\paragraph{On ``let the orbitals transform under the site group''.}
Write an element of the space group $G$ as $g=\{R|\mathbf v\}$, which sends $\mathbf r$ to $R\mathbf r+\mathbf v$ and a function $f$ to $(gf)(\mathbf r)=f(g^{-1}\mathbf r)$. Lattice translations are $\{E|\mathbf t\}$. The site group $G_{\mathbf q}$ holds every $h\in G$ with $h\mathbf q=\mathbf q$, and it is finite. The premises are these: electrons are spinless, orbitals $W_i$ at $\mathbf q$ carry a unitary representation $\rho$ of $G_{\mathbf q}$,
\begin{equation}
hW_i=\sum_j W_j\,\rho_{ji}(h),\qquad h\in G_{\mathbf q},
\label{site}
\end{equation}
the $W_i$ are orthonormal, and their images under $G$ on different sites are orthogonal. The crystal has periodic boundary conditions that respect $G$ and admit the wave vectors used below.

\paragraph{On ``the images form a representation of $G$''.}
The missing step is bookkeeping. Let $\mathbf q_\alpha=g_\alpha\mathbf q$, $\alpha=1,\dots,n$, be the images of $\mathbf q$ that differ by more than a lattice vector, with $g_1=E$. Any $g\in G$ sends $\mathbf q_\alpha$ to an image of $\mathbf q$, so there are a unique $\beta$ and a unique lattice vector $\mathbf t_{\beta\alpha}$ with
\begin{equation}
g\,\mathbf q_\alpha=\mathbf q_\beta+\mathbf t_{\beta\alpha}.
\label{map}
\end{equation}
The element $h=g_\beta^{-1}\{E|-\mathbf t_{\beta\alpha}\}\,g\,g_\alpha$ then fixes $\mathbf q$, hence $h\in G_{\mathbf q}$ and $g\,g_\alpha=\{E|\mathbf t_{\beta\alpha}\}g_\beta h$. Define $W_{i\alpha}^{\mathbf t}=\{E|\mathbf t\}g_\alpha W_i$. Since $g\{E|\mathbf t\}=\{E|R\mathbf t\}g$, equation (\ref{site}) gives
\begin{equation}
g\,W_{i\alpha}^{\mathbf t}=\sum_j W_{j\beta}^{R\mathbf t+\mathbf t_{\beta\alpha}}\,\rho_{ji}(h).
\label{real}
\end{equation}
The span of the images is closed under $G$. This is the band representation $\rho\uparrow G$.

\paragraph{On ``Fourier transform, and the phase follows''.}
The sign of the phase depends on the Bloch convention, which is here
\begin{equation}
a_{i\alpha}(\mathbf k)=\frac1{\sqrt N}\sum_{\mathbf t}e^{i\mathbf k\cdot\mathbf t}\,W_{i\alpha}^{\mathbf t},
\label{bloch}
\end{equation}
with $N$ cells. It makes $a_{i\alpha}$ periodic in the reciprocal lattice. Apply $g$ and put $\mathbf t'=R\mathbf t+\mathbf t_{\beta\alpha}$. Because $R$ is orthogonal, $\mathbf k\cdot\mathbf t=R\mathbf k\cdot(\mathbf t'-\mathbf t_{\beta\alpha})$, so
\begin{equation}
g\,a_{i\alpha}(\mathbf k)=e^{-iR\mathbf k\cdot\mathbf t_{\beta\alpha}}\sum_j a_{j\beta}(R\mathbf k)\,\rho_{ji}(h).
\label{kspace}
\end{equation}
The little group $G_{\mathbf k}$ holds the $g$ for which $R\mathbf k-\mathbf k$ is a reciprocal lattice vector. For these, $R\mathbf k$ may be replaced by $\mathbf k$ in (\ref{kspace}), since $\mathbf t_{\beta\alpha}$ is a lattice vector. A diagonal entry needs $\beta=\alpha$. With $\mathbf R_\alpha=g\mathbf q_\alpha-\mathbf q_\alpha$ the trace is
\begin{equation}
\chi_{\mathbf k}(g)=\sum_{\alpha:\ \mathbf R_\alpha\in T}e^{-i\mathbf k\cdot\mathbf R_\alpha}\;
\chi_\rho\!\left(g_\alpha^{-1}\{E|-\mathbf R_\alpha\}\,g\,g_\alpha\right),
\label{char}
\end{equation}
where $T$ is the set of lattice vectors. The argument of $\chi_\rho$ is $g$ shifted back to its site and then carried to $\mathbf q$.

\paragraph{On ``it suffices to take maximal positions''.}
A band representation is elementary if it is not a direct sum of band representations. A reducible $\rho$ gives a direct sum, so take $\rho$ irreducible. Suppose $G_{\mathbf q}$ is a proper subgroup of another site group $G_{\mathbf q'}$. The images of the $W_i$ under $G_{\mathbf q'}$ span a finite space that carries a representation $\rho'$ of $G_{\mathbf q'}$, and the images of that space under $G$ are the images of the $W_i$ under $G$. Hence
\begin{equation}
\rho\uparrow G=\rho'\uparrow G .
\label{stages}
\end{equation}
If $\rho'$ is reducible, the band representation splits. If it is irreducible, the same band representation is induced from $\mathbf q'$. Repeat with $\mathbf q'$; the order of the site group grows at each step and is bounded by that of the point group, so the process stops at a maximal position. Every elementary band representation is therefore found among those induced from irreducible $\rho$ at maximal positions. The argument does not run backwards: whether a member of this list is elementary has to be checked.

\paragraph{On ``an inversion chain has four''.}
Take period $a$ and inversion $I$ about the origin. The maximal positions are $0$ and $a/2$, each with an even or odd orbital, $\eta=\pm1$. At $q=0$ the shift $R_\alpha$ vanishes and $\chi_k(I)=\eta$. At $q=a/2$ inversion gives $-a/2=q-a$, so $\chi_k(I)=\eta\,e^{ika}$. The parities at $k=0$ and $k=\pi/a$ are
\begin{equation}
(\eta,\eta)\ \text{for } q=0,\qquad(\eta,-\eta)\ \text{for } q=a/2 ,
\label{chain}
\end{equation}
that is, $(++)$, $(--)$, $(+-)$ and $(-+)$. Each has one band, so none can split.

\paragraph{On ``$p_z$ orbitals on the honeycomb net must touch at $K$''.}
Let $\mathbf a_1=a(1,0)$, $\mathbf a_2=a(\tfrac12,\tfrac{\sqrt3}2)$ and $\mathbf a_3=\mathbf a_2-\mathbf a_1$. The plane group is $p6mm$ with its sixfold axis at the origin. The point $K=(4\pi/3a,0)$ has $K\cdot\mathbf a_1=4\pi/3$ and $K\cdot\mathbf a_2=2\pi/3$. The sites are $\mathbf q_A=(\mathbf a_1+\mathbf a_2)/3$ and $\mathbf q_B=2\mathbf q_A$. The rotation $C_3$ sends $\mathbf a_1\to\mathbf a_3$ and $\mathbf a_2\to-\mathbf a_1$, hence $\mathbf q_A\to\mathbf q_A-\mathbf a_1$ and $\mathbf q_B\to\mathbf q_B-2\mathbf a_1$. A $p_z$ orbital is unchanged by $C_3$, so
\begin{equation}
\chi_K(C_3)=e^{4\pi i/3}+e^{8\pi i/3}=-1 .
\label{honey}
\end{equation}
The two eigenvalues are complex conjugates. The mirror $y\to-y$ keeps $K$ and turns $C_3$ into its inverse, so it exchanges the two eigenvectors. The pair is a two-dimensional irreducible representation, and the two bands meet at $K$ for every Hamiltonian with this symmetry.

\paragraph{On ``similarly for the kagome net''.}
The sites are $\mathbf q_i=\mathbf a_i/2$, $i=1,2,3$. The site group of $\mathbf q_1$ consists of the identity, a twofold rotation and the mirrors along and across $\mathbf a_1$. Put one $d$ orbital on each site, defined in local axes that are carried from site to site by $C_6$. Let it be even under the twofold rotation and have the same parity $s$ under both mirrors: $s=+1$ for $d_{z^2}$ and $d_{x^2-y^2}$, $s=-1$ for $d_{xy}$. Now use (\ref{char}).

At $\Gamma$ the phases are 1. $C_6$ and $C_3$ permute the three sites cyclically and have character 0. $C_2$ sends $\mathbf q_i$ to $\mathbf q_i-\mathbf a_i$ and has character 3. Each mirror keeps one site modulo the lattice and has character $s$. Let $A_s$ be the one-dimensional representation with rotations $1$ and mirrors $s$ ($A_1$ or $A_2$). Its multiplicity is $(3+3+6s^2)/12=1$. For $E_2$, with characters $2,-1,-1,2,0,0$ for $E,C_6,C_3,C_2$ and the two mirror classes, it is $(6+6)/12=1$.

At $K$ the characters of $E$, $C_3$ and the mirrors are $3$, $0$ and $s$. The multiplicities of $A_s$ and of the doublet $E$, with characters $2,-1,0$, are $(3+3s^2)/6=1$ and $6/6=1$. Together,
\begin{equation}
\Gamma:\ A_s\oplus E_2,\qquad K:\ A_s\oplus E .
\label{kag}
\end{equation}
The full matrix of $C_3$ at $K$ follows from $\mathbf q_1\to\mathbf q_3$, $\mathbf q_2\to\mathbf q_1-\mathbf a_1$, $\mathbf q_3\to\mathbf q_2-\mathbf a_2$:
\begin{equation}
D_K(C_3)=\begin{pmatrix}0&e^{4\pi i/3}&0\\0&0&e^{2\pi i/3}\\1&0&0\end{pmatrix}.
\label{DK}
\end{equation}
Its cube is the identity and its trace is zero, so its eigenvalues are the three cube roots of 1.

\paragraph{On ``this one is elementary''.}
If the three bands were a sum of smaller band representations, one summand with one or two bands would contain $E_2$ at $\Gamma$. Orbits with one or two sites per cell are the hexagon centre and the honeycomb sites. One orbital on each honeycomb site has $\chi_\Gamma(C_3)=2$, which excludes $E_2$. The summand is then $E_2$ at the hexagon centre, and the rest is $A_s$ there. Compare $C_2$ at $M$, where $\mathbf k\cdot\mathbf a_1=0$ and $\mathbf k\cdot\mathbf a_2=\mathbf k\cdot\mathbf a_3=\pi$. The supposed sum has character $2+1=3$, whereas the kagome orbitals have $\sum_i e^{i\mathbf k\cdot\mathbf a_i}=-1$. The kagome band representation is elementary.

\paragraph{On ``therefore the bands are connected''.}
Here a premise is missing. Order the bands as $E_1\le E_2\le E_3$. If a gap lies above band $n$ at every $\mathbf k$, the lowest $n$ states at each $\mathbf k$ form a representation of $G_{\mathbf k}$, so no doublet may be cut. Equation (\ref{kag}) thus forbids three separate bands. Whether the doublet and the singlet can part depends on their order:
\begin{itemize}
\item Doublet below singlet at $\Gamma$ and above it at $K$: then $E_1=E_2$ at $\Gamma$ and $E_2=E_3$ at $K$. All three bands are connected.
\item The same order at both points: equation (\ref{kag}) permits a gap between singlet and doublet.
\end{itemize}

A Hamiltonian shows both cases. Let $t>0$ be the matrix element between nearest neighbours. Let $X_{\mathbf t}$ be half the sum of the six orbitals around the hexagon centre $\mathbf t$, and add $\lambda\sum_{\mathbf t}|X_{\mathbf t}\rangle\langle X_{\mathbf t}|$ with $\lambda\ge0$. Rotations permute the six orbitals without signs, because the orbital is even under $C_2$. Mirrors multiply all six by $s$, which cancels in both terms. The Hamiltonian therefore has the full symmetry. In the basis $e^{i\mathbf k\cdot\mathbf q_i}a_i(\mathbf k)$, with $c_i=\cos(\mathbf k\cdot\mathbf a_i/2)$ and $v=(c_1,c_2,c_3)^{T}$,
\begin{equation}
H(\mathbf k)=2t\begin{pmatrix}0&c_3&c_2\\c_3&0&c_1\\c_2&c_1&0\end{pmatrix}+\lambda\,vv^{T}.
\label{H}
\end{equation}
At $\Gamma$, $v=(1,1,1)^T$ and $H=(2t+\lambda)vv^T-2t$. At $K$, $v=\tfrac12(-1,1,1)^T$ and $H=t+(\lambda-4t)vv^T$. With $v^Tv=3$ and $3/4$ respectively, the levels are
\begin{equation}
\begin{aligned}
\Gamma:&\quad E_{\rm singlet}=4t+3\lambda,&\quad E_{\rm doublet}&=-2t,\\
K:&\quad E_{\rm singlet}=-2t+\tfrac34\lambda,&\quad E_{\rm doublet}&=t .
\end{aligned}
\label{levels}
\end{equation}
The order is opposite at the two points for $0\le\lambda<4t$, and all three bands are then connected. For $\lambda>4t$ the order agrees and this enforcement lapses.

\paragraph{On ``follow the mirror parity along the line''.}
On $\Gamma K$ the mirror $y\to-y$ has trace $s$, so two bands have parity $s$ and one has $-s$. Each doublet has mirror trace 0 and contains one state of each parity. The $-s$ band must therefore join the doublet at $\Gamma$ to the doublet at $K$, whatever the order. In (\ref{H}) this band has the vector $(0,1,-1)^T$, because $c_2=c_3$ on the line, and its energy is
\begin{equation}
E_{-s}(k_x)=-2t\cos(k_xa/2),
\label{odd}
\end{equation}
which runs from $-2t$ to $t$, in agreement with (\ref{levels}).

\paragraph{On ``an elementary set cannot be split''.}
It can. Set $t=0$ and $\lambda>0$. Two bands lie at zero energy and the third at $\lambda v^Tv$, where
\begin{equation}
c_1^2+c_2^2+c_3^2=\tfrac34+\tfrac14\left|1+e^{i\mathbf k\cdot\mathbf a_1}+e^{i\mathbf k\cdot\mathbf a_2}\right|^2\ge\tfrac34 .
\label{gap}
\end{equation}
A gap of at least $\tfrac34\lambda$ separates them everywhere. At $M$ the upper state is $v=(1,0,0)^T$, with $C_2$ eigenvalue $+1$, so the lower pair has character $-1-1=-2$. The pair contains $E_2$ at $\Gamma$, and the one band representation with two bands that does so has character $+2$ at $M$. The pair is not a band representation: no set of localized orbitals permuted by $p6mm$ as in (\ref{real}) spans it.

\paragraph{On ``for example, a kagome $d$ orbital''.}
Take a model layer with one $d_{xy}$ orbital per kagome site, as a stand-in for a kagome $d$ orbital of CoSn. Then $s=-1$, and (\ref{kag}) reads $A_2\oplus E_2$ at $\Gamma$ and $A_2\oplus E$ at $K$. The assumed hopping is $t=$ 0.1 eV, and the hexagon term takes two assumed values, $\lambda=$ 0.2 eV and 0.6 eV. The energies are the model's, not the material's. Equation (\ref{levels}) gives, in eV:

\begin{center}
\begin{tabular}{lcccc}
$\lambda$ & $\Gamma$ singlet & $\Gamma$ doublet & $K$ singlet & $K$ doublet\\
\hline
0.2 & 1.00 & -0.20 & -0.05 & 0.10\\
0.6 & 2.20 & -0.20 & 0.25 & 0.10
\end{tabular}
\end{center}

In the first row the singlet is above the doublet at $\Gamma$ and below it at $K$, so the three bands are connected. In the second row it is above at both points, and the symmetry content no longer forces a contact between the upper band and the lower pair. The change occurs at $\lambda=4t=$ 0.40 eV, where all three levels at $K$ coincide.

The upper band of parity $s$ comes down to the doublet at $K$ for $\lambda=$ 0.2 eV, but stays above it for $\lambda=$ 0.6 eV. The curves are the bands of (\ref{H}) along $\Gamma K$, with $t=$ 0.1 eV held fixed. The band of parity $-s$ is the same for both values of $\lambda$ and joins doublet to doublet; its partner at $K$ is the upper band of parity $s$ in the first case and the lower one in the second.

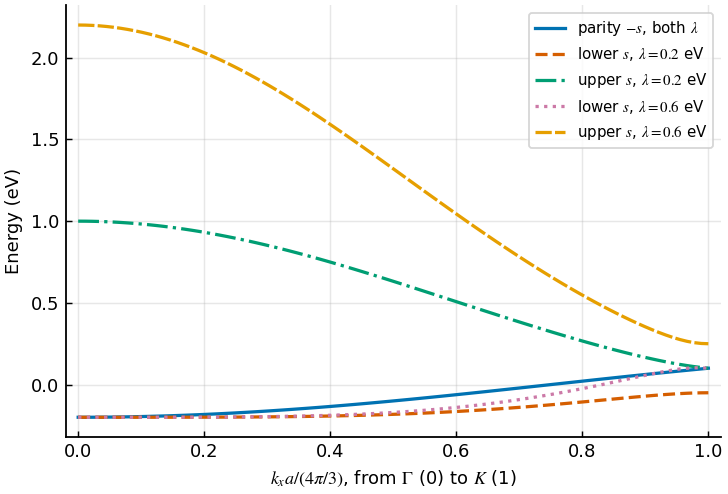

